# Do unresolved CO lines bias the measured destruction efficiency of an exhaust burner?

## Question

I want to find the destruction and removal efficiency (DRE) of an exhaust burner for CO from infrared absorbance, with one sample drawn before the burner and one after it. My spectrometer does not resolve the individual CO lines, and I convert absorbance to concentration with a straight line through the origin.

The Beer–Lambert law is linear in concentration at each wavenumber, and I use the same calibration for both samples. Can the finite resolution still bias the DRE, and in which direction? What is the smallest example that can be solved by hand, and how much of it carries over to a general line shape?

## Answer

Yes, it can. The instrument averages the transmission, and the logarithm is taken afterwards. Under the premises below, the absorbance per molecule then falls as the amount of gas in the beam grows. With equal cells and a weaker outlet sample, the inferred DRE is too low. With an outlet cell long enough to put more CO in the beam than the inlet cell does, it is too high.

### Premises and conventions

Let $c$ be the number density of CO, $L$ the path length and $u=cL$ the column density. Let $k(\nu)\ge0$ be the absorption cross section per molecule at wavenumber $\nu$. I assume the following.

- The gas is uniform along the path and transmits the fraction $e^{-k(\nu)u}$. It emits no light into the detector and contains no other absorber in the band.
- Both samples are ideal gases, measured at the same temperature and pressure. The function $k(\nu)$ is bounded, independent of $c$, and the same for both.
- The detector is linear. The product of source spectrum and instrument response defines a weight $w(\nu)\ge0$, normalised to unit area over the band that is read out.

Write $\langle h\rangle=\int w(\nu)h(\nu)\,d\nu$, and take $\langle k\rangle>0$. The signal with gas divided by the signal without it is $\langle e^{-ku}\rangle$. With natural logarithms, the apparent absorbance is

$$A(u)=-\ln\langle e^{-ku}\rangle. \tag{1}$$

Averaging the absorbance itself would give the linear value $u\langle k\rangle$. Define the response factor as the ratio of the two:

$$g(u)=\frac{A(u)}{u\langle k\rangle}. \tag{2}$$

### The smallest model: lines and gaps

If $k$ takes a single value across the band, (1) gives $A=ku$ and there is no bias. The smallest model therefore needs two values. Let rectangular lines with cross section $k_1$ carry a fraction $f$ of the weight, with $0<f<1$, and let the gaps between them be transparent. The number and positions of the lines enter (1) through $f$ alone. The mean and variance are

$$\langle k\rangle=fk_1,\qquad \operatorname{Var}(k)=f(1-f)k_1^2.$$

Let $x=k_1u$ be the optical depth on a line. The gaps pass the fraction $1-f$ of the incident light and the lines pass $fe^{-x}$. With a subscript 2 for this two-level model,

$$A_2(x)=-\ln\left(1-f+fe^{-x}\right),\qquad g_2(x)=\frac{A_2(x)}{fx}. \tag{3}$$

The share of the transmitted light that lies on the lines is

$$q(x)=\frac{fe^{-x}}{1-f+fe^{-x}}.$$

Differentiating (3) gives

$$\frac{dA_2}{dx}=q,\qquad \frac{d^2A_2}{dx^2}=\frac{dq}{dx}=-q(1-q)<0. \tag{4}$$

Added gas acts on the share $q$ of the remaining light. This share starts at $f$ and falls as the lines darken, so $A_2$ bends below its initial tangent $fx$. As $x\to\infty$ the gaps still pass their light, and the absorbance approaches the ceiling

$$A_{\max}=-\ln(1-f).$$

One more derivative of (4) gives $q(1-q)(1-2q)$. Setting $q(0)=f$ in the three derivatives yields the Taylor series

$$A_2=fx-\frac{f(1-f)}{2}x^2+\frac{f(1-f)(1-2f)}{6}x^3+\dots \tag{5}$$

Its first two terms are $u\langle k\rangle-\tfrac12u^2\operatorname{Var}(k)$. The singularities of (3) nearest the origin lie where the argument of the logarithm vanishes, at $x=-\ln[(1-f)/f]\pm i\pi$. The series therefore has the radius of convergence

$$\rho=\sqrt{\pi^2+\ln^2\frac{1-f}{f}}.$$

### From absorbance to DRE

Let $D$ be the total molar flow leaving the burner divided by the total molar flow at the inlet sampling point. I take $D$ as known independently, and each sample as having the composition of its stream. The net fraction of CO that survives is

$$\varepsilon=D\,\frac{c_{\rm out}}{c_{\rm in}},\qquad \mathrm{DRE}=1-\varepsilon.$$

A linear calibration with slope $\kappa$ reports the density

$$\hat c=\frac{A}{\kappa L}=c\,g(u)\,\frac{\langle k\rangle}{\kappa}.$$

If the slope is fixed in the dilute limit, then $\kappa=\langle k\rangle$ and $\hat c/c=g$. Any slope common to both samples cancels in the ratio of outlet to inlet, but the two response factors remain:

$$\hat\varepsilon=B\,\varepsilon,\qquad B=\frac{g(u_{\rm out})}{g(u_{\rm in})},\qquad \widehat{\mathrm{DRE}}-\mathrm{DRE}=-(B-1)\,\varepsilon. \tag{6}$$

Hats mark inferred values. Since $\kappa$ is absent from (6), recalibrating the common straight line at another concentration leaves the bias unchanged.

### Numbers

Assume a line fraction $f=$ 0.1 and a line cross section $k_1=$ 1 × 10⁻¹⁸ cm². These assumed parameters define a model absorber that stands in for the CO lines, and the results below belong to that model.

As conditions of the example, take cells of length 10 cm at 400 K and 100 kPa. Let the CO mole fraction be 3 % at the inlet and 0.03 % at the outlet, with $D=$ 5. The true DRE is then 95.0 %.

The ideal-gas law gives a total density of 1.81 × 10¹⁹ cm⁻³, from which the optical depths of the two samples follow. The table lists them together with two intermediate depths.

| Case | $x$ | Linear value $fx$ | Two terms of (5) | $A_2$ from (3) | $g_2$ |
|---|---|---|---|---|---|
| Outlet | 0.0543 | 0.00543 | 0.00530 | 0.00530 | 0.976 |
| Intermediate | 1 | 0.100 | 0.0550 | 0.0653 | 0.653 |
| Intermediate | 2 | 0.200 | 0.0200 | 0.0904 | 0.452 |
| Inlet | 5.43 | 0.543 | −0.785 | 0.105 | 0.193 |

At the outlet, two terms of the series reproduce the closed form to better than one part in a thousand. The inlet depth exceeds the radius $\rho=$ 3.83, so the series diverges there, and its two-term truncation is negative. The closed form (3) holds at both depths.

With the dilute-limit slope, the outlet reads 0.0293 % and the inlet reads 0.579 %. Equation (6) gives $B=$ 5.05. **The inferred DRE is 74.7 %, against a true value of 95.0 %.**

An emission account that multiplies an independently metered CO feed by $\hat\varepsilon$ overstates the emission by the factor $B$. An account that multiplies the outlet reading by the outlet flow understates it by 2.4 %.

### The general statement

Now let $k(\nu)$ be any spectrum that meets the premises. Define an average over the light that survives the column $u$:

$$\langle h\rangle_u=\frac{\langle h\,e^{-ku}\rangle}{\langle e^{-ku}\rangle}.$$

Because $k$ is bounded, (1) may be differentiated under the integral:

$$A'(u)=\langle k\rangle_u,\qquad A''(u)=-\left(\langle k^2\rangle_u-\langle k\rangle_u^2\right)=-\operatorname{Var}_u(k). \tag{7}$$

For two levels, $\langle k\rangle_u=k_1q$ and $\operatorname{Var}_u(k)=k_1^2q(1-q)$, which recovers (4). Evaluating (7) at $u=0$, where $A=0$, gives

$$A=cL\,\langle k\rangle-\tfrac12(cL)^2\operatorname{Var}(k)+O\!\left((cL)^3\right). \tag{8}$$

The sign of the bias at finite $u$ follows from Taylor's theorem with the integral remainder:

$$A(u)=u\langle k\rangle-\int_0^u(u-s)\operatorname{Var}_s(k)\,ds\;\le\;u\langle k\rangle. \tag{9}$$

The inequality uses $w\ge0$, which makes each variance non-negative. It is strict for $u>0$ whenever $\operatorname{Var}(k)>0$, because multiplying the weight by the positive factor $e^{-ks}$ removes none of the values of $k$.

To compare two samples we also need the slope of $g$. The function $uA'-A$ vanishes at $u=0$ and has the derivative $uA''$, so

$$g'(u)=\frac{uA'-A}{u^2\langle k\rangle}=-\frac{1}{u^2\langle k\rangle}\int_0^u s\operatorname{Var}_s(k)\,ds. \tag{10}$$

For a spectrum with nonzero variance, $g$ thus falls strictly from $g(0)=1$. By (6), **the inferred DRE is too low when $c_{\rm out}L_{\rm out}<c_{\rm in}L_{\rm in}$, correct when the two columns are equal, and too high when the outlet column is the larger**, provided $\varepsilon>0$. To first order in the columns, (8) gives

$$B\simeq1+\frac{\operatorname{Var}(k)}{2\langle k\rangle}\,(u_{\rm in}-u_{\rm out}),$$

which is $1+\tfrac12(1-f)(x_{\rm in}-x_{\rm out})$ in the two-level model.

The model shows all three cases when the outlet cell is lengthened while the gases and the inlet cell stay fixed:

| Outlet path (m) | $x_{\rm out}$ | $B$ | Inferred DRE (%) |
|---|---|---|---|
| 0.10 | 0.0543 | 5.05 | 74.7 |
| 1.0 | 0.543 | 4.08 | 79.6 |
| 10 | 5.43 | 1 | 95.0 |
| 20 | 10.9 | 0.502 | 97.5 |

In the third row both samples are underread by the same factor, which cancels in the DRE.

### The two-level model as a bound

Consider any spectrum with $0\le k\le k_1$ and mean $\langle k\rangle=fk_1$. The exponential is convex, so on this interval it lies on or below its chord:

$$e^{-ku}\le1-\frac{k}{k_1}+\frac{k}{k_1}\,e^{-k_1u}.$$

The average of the right-hand side is $1-f+fe^{-x}$. Taking the negative logarithm and using (9) gives

$$A_2(x)\le A(u)\le fx.$$

Rectangular lines with clear gaps therefore give the largest underreading possible at a given peak and mean cross section. For $u_{\rm out}\le u_{\rm in}$, the inequalities $g(u_{\rm in})\le g(u_{\rm out})\le1$ and $g(u_{\rm in})\ge g_2(x_{\rm in})$ lead to

$$1\le B\le\frac{1}{g_2(x_{\rm in})}. \tag{11}$$

At the inlet depth of the example the upper limit is 5.18.

For a comparison, assume a smooth periodic row of lines,

$$k(\phi)=\frac{k_1f^2}{f^2\cos^2\phi+\sin^2\phi},$$

where $\phi$ is linear in wavenumber and advances by $\pi$ from one line to the next. Let the weight be uniform over one period. This profile has the same peak $k_1$ and mean $fk_1$ as the two-level model, and the smaller variance $\tfrac12f(1-f)^2k_1^2$.

Numerical integration of (1), with the original equal cells, gives $g=$ 0.519 at the inlet and $g=$ 0.989 at the outlet. Hence $B=$ 1.91, inside the limits (11), and the inferred DRE is 90.5 %. The direction of the bias is the same for both line shapes, while its size depends on the shape.

The curves of inferred DRE against outlet path for the two line shapes cross the true value of 95.0 % at the same length, 10 m, where the two columns are equal. They are drawn for the same $f$ and $k_1$, with the gases and the inlet cell of 10 cm held fixed. A shorter outlet path gives too low a DRE and a longer one too high a DRE, and on both sides the rectangular lines give the larger error.

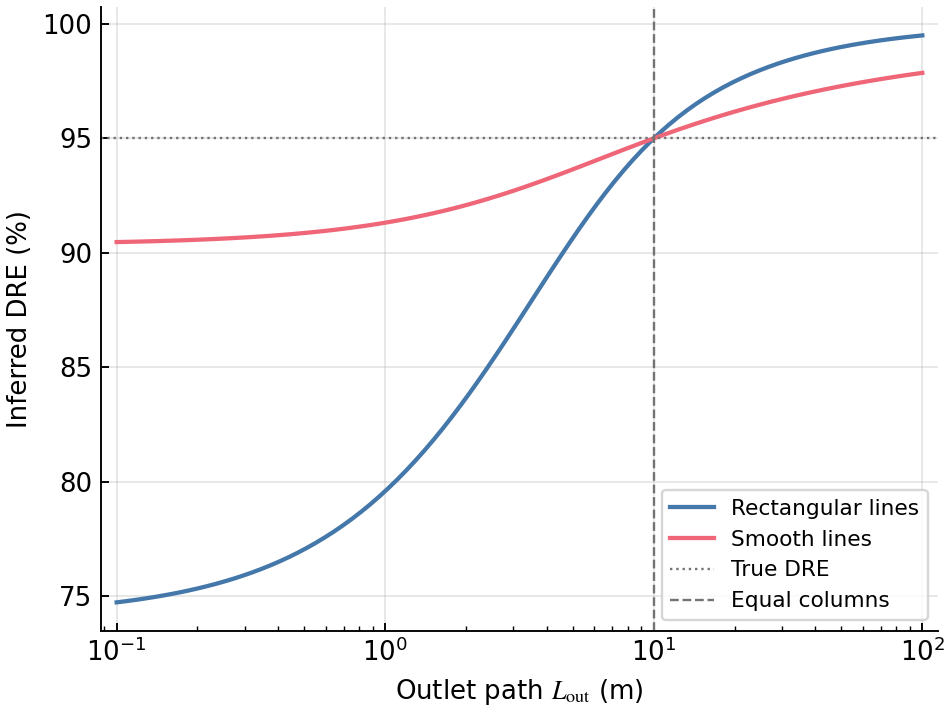

### Removing the bias

If $f$ and $k_1$ are known, the two-level response (3) can be inverted for $0\le A_2<A_{\max}$:

$$c=-\frac{1}{k_1L}\ln\left[1-\frac{1-e^{-A_2}}{f}\right].$$

This returns the true densities and hence the true DRE. By (4), a small relative error in the absorbance is multiplied in the recovered density by

$$\frac{d\ln c}{d\ln A_2}=\frac{A_2}{xq}.$$

The factor is 1.02 at the outlet and 39.7 at the inlet, where the absorbance lies 0.46 % below its ceiling.

A second remedy is to shorten the inlet path until (11) meets a chosen tolerance. Suppose the surviving fraction may be overstated by at most 5 %. Setting the upper limit in (11) to this tolerance gives $x_{\rm in}=$ 0.109, which corresponds to an inlet path of 2.01 mm. With that path or a shorter one, and an outlet column no larger than the inlet column, the linear calibration meets the tolerance for every spectrum with the assumed peak and mean cross section.